# How long must a softbaked resist wait for its water?

Photolysis of diazonaphthoquinone gives a ketene, which reacts with water to form indenecarboxylic acid. The delay between softbake and exposure lets the dried film take up this reactant. For an implant-mask resist of thickness $L$ = 5 µm, the result to be annotated is

$$
U(t)\simeq 1-\frac{8}{\pi^2}\,e^{-\pi^2Dt/(4L^2)},\qquad
t_f=\frac{4L^2}{\pi^2D}\,\ln\frac{8}{\pi^2(1-f)} .
$$

Here $U$ is the mean water content divided by its equilibrium value, $D$ is the diffusivity of water in the film, and $t_f$ is the time at which $U=f$. For $f$ = 90 percent the second formula reads $t_f$ = 0.848 $L^2/D$.

**Question.** One condition is changed at a time: thickness, temperature, room humidity, water left by the softbake, or the place where the water is required. Does the delay grow or shrink, and by how much?

## Comments on the formula

**Beside "dry film".** Let $z=0$ be the substrate and $z=L$ the open surface. The premises are a constant $D$, a constant thickness, no water at $t=0$, no flux through the substrate, and a surface that takes its equilibrium concentration at once. The deficit $v=1-c/c_{\rm eq}$ then obeys

$$
\frac{\partial v}{\partial t}=D\frac{\partial^2 v}{\partial z^2},\qquad
\frac{\partial v}{\partial z}(0,t)=0,\qquad v(L,t)=0,\qquad v(z,0)=1 .
$$

Working with the deficit makes the surface condition homogeneous, so solutions can be added.

**Beside the 4 in $4L^2$.** A cosine with zero slope at the substrate and zero value at the surface fits an odd number of quarter waves into the film. The allowed wavenumbers are $k_n=(2n+1)\pi/(2L)$ with $n=0,1,2,\dots$, and each mode decays at the rate $Dk_n^2$. The slowest rate is $\pi^2D/(4L^2)$. Equivalently, the film is one half of a sheet of thickness $2L$ that is open on both faces: by symmetry, no water crosses the midplane of that sheet.

**Beside $8/\pi^2$.** This factor is a product of two numbers. The first is the amplitude of the mode in the initial deficit,

$$
a_n=\frac{2}{L}\int_0^L\cos(k_nz)\,dz=\frac{4(-1)^n}{(2n+1)\pi}.
$$

The second is the mean of the mode over the film,

$$
\frac1L\int_0^L\cos(k_nz)\,dz=\frac{2(-1)^n}{(2n+1)\pi}.
$$

The signs cancel in the product, and the full series is

$$
U(t)=1-\sum_{n=0}^{\infty}\frac{8}{(2n+1)^2\pi^2}\,e^{-(2n+1)^2t/\theta},\qquad \theta=\frac{4L^2}{\pi^2D}.
$$

**Beside "late".** At $t=0$ the one-term formula gives an uptake of 18.9 percent instead of zero, because the weights of the omitted terms add up to $1-8/\pi^2$. Each omitted term decays at least nine times as fast as the first, so together they are at most

$$
\left(1-\frac{8}{\pi^2}\right)e^{-9t/\theta}.
$$

At the time which the one-term formula assigns to a mean deficit $\delta$, the exponential $e^{-t/\theta}$ equals $\pi^2\delta/8$. For $\delta$ = 0.19, the largest mean deficit at which the formula is used below, the bound on the omitted part of $U$ is 4.0 × 10⁻⁷.

**Beside $\ln$.** Once the first mode governs the uptake, the deficit falls by a factor $e$ in every interval $\theta$. This gives a rule for predictions: a change that multiplies the deficit to be removed by a factor $g$ shifts the delay by $\theta\ln g$, while a change of $L$ or $D$ rescales $\theta$ itself.

**The reference case.** With an assumed diffusivity $D$ = 10⁻¹⁰ cm²/s at 296 K, the time constant is $\theta$ = 16.9 min. The delay to 90 percent is 35.3 min. All times below belong to this model film.

## Comments on the changes

**Change 1: the film is 6 µm thick instead of 5 µm.**

*Reasoning.* The delay grows. A thicker film needs more water per unit area, and the water must also travel farther. In the variables $z/L$ and $Dt/L^2$ the problem contains no thickness at all, so the delay scales as $L^2$. A small relative increase in thickness therefore costs twice that relative increase in time.

*Calculation.* The thickness ratio is 1.20, and its square is 1.44. The delay rises to 50.9 min, an increase of 44 percent.

If the old delay is kept instead, the exponent is divided by the squared thickness ratio. The thicker film is then exposed at a mean uptake of 81.0 percent.

**Change 2: the film waits at 291 K instead of 296 K.**

*Reasoning.* Let the diffusivity follow $D\propto e^{-E/(k_BT)}$ with an assumed activation energy $E$ = 0.4 eV. Cooling lowers $D$, so the delay grows. The equilibrium water content may change as well, but it cancels here because the target is a fraction of the equilibrium at the waiting temperature. To first order, the relative increase is

$$
\frac{E}{k_BT_0}\,\frac{T_0-T_1}{T_0},
$$

which gives 26.5 percent.

*Calculation.* The full ratio of delays is

$$
\frac{t(T_1)}{t(T_0)}=\exp\!\left[\frac{E}{k_B}\left(\frac1{T_1}-\frac1{T_0}\right)\right],
$$

which equals 1.31. The delay becomes 46.3 min, an increase of 30.9 percent. This exceeds the first-order estimate because both the exponential and $1/T$ curve upward.

**Change 3: the relative humidity is 50 percent instead of 45 percent.**

*Reasoning.* The answer depends on what "90 percent" refers to. Assume that the equilibrium water content is proportional to relative humidity $h$, and that $D$ does not depend on water content. If the target is a fraction of the new equilibrium, the delay does not change: every concentration is multiplied by the same factor.

If exposure requires a fixed amount of water, namely the fraction $f$ of the equilibrium at the old humidity $h_0$, the target fraction becomes $f'=fh_0/h$. More humidity lowers $f'$, so the delay shrinks. The effect is strong because the deficit $1-f'$ is a small difference between two larger numbers. At $h=h_0$ the logarithmic slope is

$$
\frac{d\ln t}{d\ln h}=-\frac{f}{(1-f)\,\ln\dfrac{8}{\pi^2(1-f)}},
$$

with magnitude 4.30. The corresponding magnitude for thickness is 2.

*Calculation.* The target fraction falls to 81 percent of the new equilibrium. The delay for the fixed amount of water is 24.5 min, a reduction of 30.7 percent.

The opposite change has no mirror-image answer. At 40 percent relative humidity the equilibrium content is 88.9 percent of the old one, which lies below the target. No delay is then long enough. The limit is $h=fh_0$, here 40.5 percent relative humidity.

Change 3, the change of room humidity, is plotted as the delay against $h$ for the two meanings of the target, with $L$ = 5 µm, $D$ = 10⁻¹⁰ cm²/s and $f$ = 90 percent held fixed. For a fixed amount of water, the delay climbs ever more steeply as the humidity falls toward the limit, while the gain from more humidity flattens out. For a fixed fraction of the equilibrium, it stays on the horizontal line, and the two meanings agree only at $h=h_0$.

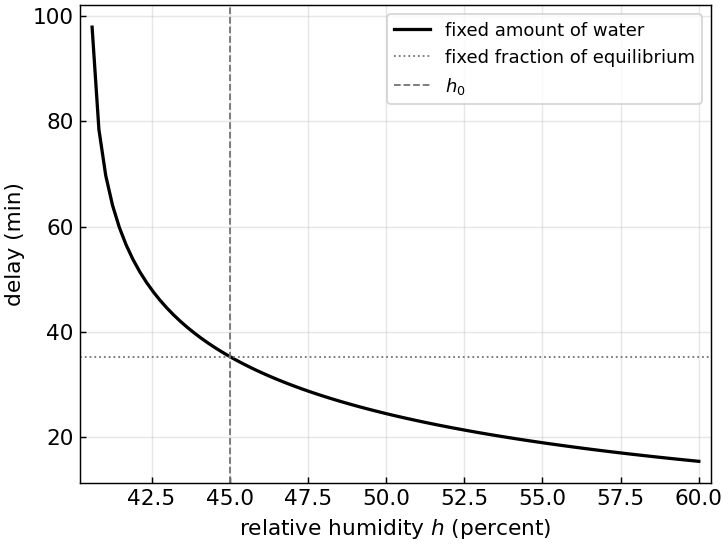

**Change 4: the softbake leaves some water behind.**

*Reasoning.* Assume that a uniform fraction $w$ = 0.2 of the equilibrium content remains after the softbake. The initial deficit is $1-w$ instead of 1, and by linearity every later deficit is multiplied by the same factor. The delay shrinks by

$$
\Delta t=\theta\ln\frac{1}{1-w}.
$$

The saving in time is not the fraction $w$ of the delay. It is one logarithm divided by another, $\ln[1/(1-w)]$ against $\ln[8/(\pi^2(1-f))]$.

*Calculation.* The saving is 3.77 min, which leaves a delay of 31.6 min. The reduction is 10.7 percent, less than the 20 percent of water that was already present.

**Change 5: the target applies at the substrate instead of to the mean.**

*Reasoning.* The delay grows, because the deficit of the slowest mode is largest at the substrate. Its profile is $\cos[\pi z/(2L)]$, with value 1 at $z=0$ and mean $2/\pi$. At late times the deficit at the substrate is thus $\pi/2$ times the mean deficit. Removing this factor takes an additional time

$$
\Delta t=\theta\ln\frac{\pi}{2},
$$

whatever late target fraction is chosen.

*Calculation.* When the mean has reached 90 percent, the water content at the substrate is 84.3 percent of equilibrium. The substrate reaches the target after 43.0 min, which is 21.6 percent later than the mean does.

## Comment on the comparison

| Condition changed | Delay (min) | Ratio to reference |
|---|---:|---:|
| None | 35.3 | 1 |
| Thickness 6 µm | 50.9 | 1.44 |
| Temperature 291 K | 46.3 | 1.31 |
| Relative humidity 50 percent, fixed amount of water | 24.5 | 0.693 |
| Residual water 20 percent | 31.6 | 0.893 |
| Target at the substrate | 43.0 | 1.22 |

**Beside two rows at once.** The delay is the product of $L^2/D$ and a function of the target fraction. The ratios for thickness and humidity can therefore be multiplied. Their product is 0.998: for a fixed concentration of water averaged over the film, the higher humidity offsets the greater thickness to within one percent of the delay.

The ratios for residual water and for the substrate target cannot be multiplied in this way. Both changes act inside the same logarithm, so their time shifts add. Together they change the reference delay by

$$
\theta\left[\ln\frac{\pi}{2}+\ln(1-w)\right],
$$

which is an increase of 3.86 min.